Appendix. Eighth-root saturation of the electron density by donor–vacancy clusters

A.1 Premises and notation

Consider a uniform epitaxial layer with the diamond structure, doped with phosphorus during growth to a total atomic density C. The lattice has N_s sites per unit volume, the temperature is T, and k is the Boltzmann constant. The electron and hole densities are n and p, the band edges are E_c and E_v, and the effective densities of states are N_c and N_v. We derive n as a function of C from seven premises.

(i) Phosphorus takes two forms. One is the isolated substitutional donor P⁺, taken as fully ionized, with density D. The other is the neutral cluster P₄V, a vacant site whose four nearest neighbours are phosphorus atoms, with density B. Counting phosphorus atoms gives

C = D + 4B.   (1)

(ii) Electrons and holes share one Fermi level E_F, and the reaction with the neutral vacancy V⁰,

4 P⁺ + 4 e⁻ + V⁰ ⇌ P₄V,   (2)

is in equilibrium at fixed temperature and pressure.

(iii) The defects are dilute, C ≪ N_s, and do not interact except by forming the cluster. The band parameters and the formation free energies of the defects are independent of C.

(iv) A reservoir, such as the surface of the layer, holds the activity a of the neutral vacancy at a value independent of C. The activity is the density of V⁰ divided by its thermal equilibrium density in the undoped crystal.

(v) The layer is electrically neutral, and the charges counted are those of donors, electrons and holes:

n = D + p.   (3)

(vi) The carriers are nondegenerate: n ≪ N_c and p ≪ N_v.

(vii) The layer is strongly extrinsic: n ≫ n_i, where n_i is the intrinsic density.

A.2 Chemical potentials

Let g_j be the Gibbs free energy of forming one defect of species j at a specified site, with j = D, V, B for donor, neutral vacancy and cluster. It includes vibrational and internal entropy but no entropy of placement. By convention, displaced host atoms are returned to the crystal and phosphorus atoms are drawn from one common reference state. The electron removed from a donor is placed at the zero of the scale on which E_c and E_F are measured.

A site of the diamond lattice has four nearest neighbours, and in P₄V all four are phosphorus. The position of the vacant site therefore specifies the cluster, and each of the three species has N_s possible positions per unit volume.

There are M!/[m!(M − m)!] ways to place m identical defects on M positions. For 1 ≪ m ≪ M, Stirling's formula reduces the logarithm of this number to m[1 − ln(m/M)]. Multiplication by k gives the entropy of placement, so a species of density c_j contributes the free energy per unit volume

G_j = c_j {g_j + kT [ln(c_j/N_s) − 1]}.

By premise (iii) these contributions add. Differentiation with respect to c_j gives the chemical potential

μ_j = g_j + kT ln(c_j/N_s).   (4)

In thermal equilibrium vacancies are created and removed freely, so μ_V = 0 and their density is N_s exp(−g_V/kT). At activity a the density is a times this value, and Eq. (4) becomes

μ_V = kT ln a.   (5)

The chemical potential of the electrons is E_F. Under premise (vi), Boltzmann statistics give n = N_c exp[(E_F − E_c)/kT] and p = N_v exp[(E_v − E_F)/kT]. Solving the first relation for E_F and multiplying the two relations together, we obtain

E_F = E_c + kT ln(n/N_c),   (6)

np = n_i² = N_c N_v exp(−E_g/kT),   (7)

where E_g = E_c − E_v is the band gap.

A.3 Law of mass action

One forward step of reaction (2) creates a cluster and removes four donors, four electrons and one vacancy. At equilibrium the free energy of layer and reservoir is stationary under this step, so

μ_B = 4μ_D + 4E_F + μ_V.   (8)

A vacancy carrying z extra electrons, in equilibrium with V⁰, has the chemical potential μ_V + zE_F. If the reaction is written with that vacancy, charge conservation requires 4 − z free electrons, and the right side of Eq. (8) is unchanged. The equilibrium condition is thus independent of the charge state used to write the reaction.

Inserting Eqs. (4)–(6) into Eq. (8) gives

g_B + kT ln(B/N_s) = 4g_D + 4kT ln(D/N_s) + 4E_c + 4kT ln(n/N_c) + kT ln a.

Define

Δ = 4(g_D + E_c) − g_B.   (9)

This is the free energy released, apart from entropy of placement, when four donors and four band-edge electrons form a cluster. It includes the cost of creating the vacancy, so the binding free energy relative to an existing vacancy is Δ + g_V. The phosphorus reference state and the zero of electron energy cancel in Δ.

Dividing the equilibrium condition by kT and exponentiating, we find

B/N_s = a exp(Δ/kT) (D/N_s)⁴ (n/N_c)⁴,

or

B = κ D⁴ n⁴,   with   κ = a exp(Δ/kT)/(N_s³ N_c⁴).   (10)

The constant κ has the dimension of density to the power −7. By premises (iii) and (iv) it is independent of C.

A.4 Phosphorus balance

Equations (3) and (7) give D = n − n_i²/n. Substituting this and Eq. (10) into Eq. (1) yields

C = n (1 − n_i²/n²) + 4κ n⁸ (1 − n_i²/n²)⁴.   (11)

The right side vanishes at n = n_i and increases monotonically without bound for larger n. Each positive C therefore determines one electron density, and that density exceeds n_i. Premise (vii) imposes the stronger condition n_i²/n² ≪ 1, under which D = n and Eq. (11) reduces to

C = n + 4κ n⁸.   (12)

The factor 4 counts the phosphorus atoms in a cluster. Four of the eight powers of n come from the donors and four from the electrons that neutralize them.

A.5 The eighth-root limit

Introduce the crossover density

n₀ = (4κ)^(−1/7) = [N_s³ N_c⁴ exp(−Δ/kT)/(4a)]^(1/7).   (13)

With x = n/n₀ and y = C/n₀, Eq. (12) takes the parameter-free form y = x + x⁸. The electrically active fraction is

f = n/C = 1/(1 + x⁷).

Half of the phosphorus is thus clustered at n = n₀, where C = 2n₀. Since dy/dx = 1 + 8x⁷, the logarithmic slope of n against C is

s = d ln n/d ln C = (1 + x⁷)/(1 + 8x⁷) = 1/(8 − 7f).   (14)

For C ≪ n₀ the fraction f tends to 1, so that n ≈ C and s tends to 1. At the crossover s = 2/9. For C ≫ n₀ the fraction f tends to 0 and s tends to 1/8.

To obtain the limiting density, write Eq. (12) as 4κ n⁸ = C(1 − f) and take the eighth root:

n = n_∞ (1 − f)^(1/8),   with   n_∞ = (C/(4κ))^(1/8).   (15)

At heavy clustering, f ≪ 1, the ratio n/n_∞ therefore approaches 1 from below. This is the eighth-root law.

The rate of approach follows on setting u = n/n_∞ and ε = n_∞/C = (n₀/C)^(7/8), which turns Eq. (12) into u⁸ + εu = 1. Insert u = 1 + b₁ε + b₂ε² + … and collect powers of ε. The first order gives 8b₁ + 1 = 0, and the second gives 8b₂ + 28b₁² + b₁ = 0. Hence

n = n_∞ [1 − ε/8 − 5ε²/128 + O(ε³)].   (16)

The saturation is a slow rise without a plateau: doubling n_∞ takes 2⁸ times as much phosphorus. Since κ is proportional to a, the limiting density also varies as a^(−1/8) at fixed C and T.

A.6 Corrections for holes and electron degeneracy

To find the effect of premises (vi) and (vii), keep premises (i)–(v) and nondegenerate holes, but let the electrons obey Fermi–Dirac statistics in a parabolic band. With η = (E_F − E_c)/kT,

n = N_c Φ(η),   Φ(η) = (2/√π) ∫₀^∞ √t dt/[1 + exp(t − η)].

Electrons enter Eq. (8) through E_F, so the factor n in Eq. (10) is replaced by N_c exp(η). The hole density is p = n_i²/[N_c exp(η)]. The balance becomes

C = D + 4κ D⁴ [N_c exp(η)]⁴,   with   D = N_c Φ(η) − n_i²/[N_c exp(η)].   (17)

Define γ = exp(η)/Φ(η) and h = p/n, so that N_c exp(η) = γn and D = n(1 − h). Then C − D = 4κ γ⁴ (1 − h)⁴ n⁸, and the eighth root is

n = n_∞ (1 − D/C)^(1/8) [γ(1 − h)]^(−1/2).   (18)

For η < 0, expanding the occupation factor as a geometric series and integrating term by term gives Φ = exp(η) − exp(2η)/√8 + …. To first order, therefore, γ = 1 + n/(√8 N_c) and h = n_i²/n². At heavy clustering, Eq. (18) then differs from Eq. (15) by the relative amount

δ ≈ n_i²/(2n²) − n/(2√8 N_c).   (19)

Holes raise n, and degeneracy lowers it. Under premises (i)–(v), the eighth-root law holds in the range n₀ ≪ C ≪ N_s with n_i ≪ n ≪ N_c.

A.7 Illustration: phosphorus in germanium at 500 °C

Take a model germanium layer in equilibrium at T = 773.15 K, where kT = 66.6 meV. The compiled band gap of Ge is 0.66 eV at 300 K (Wing 2021). An assumed linear decrease of 0.4 meV/K gives E_g = 0.47 eV at T.

The other parameters are assumed values for the model at this temperature: N_s = 4 × 10²² cm⁻³, N_c = 4 × 10¹⁹ cm⁻³, N_v = 2 × 10¹⁹ cm⁻³, Δ = 2.2 eV and a = 1. The results below are those of this model and refer to the temperature T.

Equations (7), (10) and (13) give

n_i = 8.27 × 10¹⁷ cm⁻³,
κ = 1.34 × 10⁻¹³² cm²¹,
n₀ = 5.66 × 10¹⁸ cm⁻³.

Half of the phosphorus is clustered at C = 2n₀ = 1.13 × 10¹⁹ cm⁻³. The table lists the root n of Eq. (12), the active fraction f, the slope s, the limit n_∞, and the electron density n_FD obtained by solving Eq. (17) for η. All densities are in cm⁻³.

C | n | f | s | n_∞ | n_FD
3 × 10¹⁸ | 2.97 × 10¹⁸ | 0.989 | 0.930 | 5.23 × 10¹⁸ | 3.16 × 10¹⁸
10¹⁹ | 5.50 × 10¹⁸ | 0.550 | 0.241 | 6.08 × 10¹⁸ | 5.46 × 10¹⁸
3 × 10¹⁹ | 6.76 × 10¹⁸ | 0.225 | 0.156 | 6.98 × 10¹⁸ | 6.62 × 10¹⁸
10²⁰ | 8.02 × 10¹⁸ | 0.080 | 0.134 | 8.11 × 10¹⁸ | 7.80 × 10¹⁸
3 × 10²⁰ | 9.27 × 10¹⁸ | 0.031 | 0.128 | 9.30 × 10¹⁸ | 8.94 × 10¹⁸

In the last row, the ratios that premises (iii), (vi) and (vii) require to be small are C/N_s = 0.0075, n/N_c = 0.23 and n_i²/n² = 0.0080. There n lies 0.39% below n_∞. Holes and degeneracy together lower it by a further 3.5%, compared with the first-order estimate of 3.7% from Eq. (19).

The phosphorus density C is varied continuously in the figure, which shows the electron density on logarithmic axes at 500 °C with Δ = 2.2 eV, a = 1 and the other parameters as above. The root of Eq. (12) follows n = C at light doping, bends over around the crossover density n₀, where the two limits meet, and approaches the eighth-root law n_∞ from below once C exceeds the marked value 2n₀. The density n_FD from Eq. (17) lies above this root at small C, where holes matter, and slightly below it at large C, where degeneracy is the larger correction.

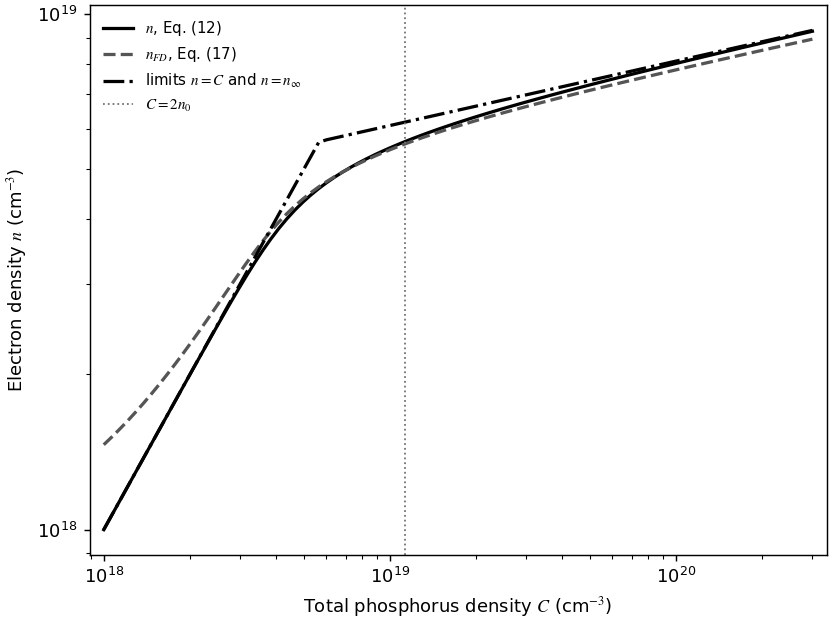

Raising C from 3 × 10¹⁹ to 3 × 10²⁰ cm⁻³ multiplies the electron density by 1.37 according to Eq. (12) and by 1.35 according to Eq. (17), while the eighth-root law gives 1.33. Over this tenfold increase in phosphorus, the active fraction from Eq. (12) falls from 23% to 3.1%.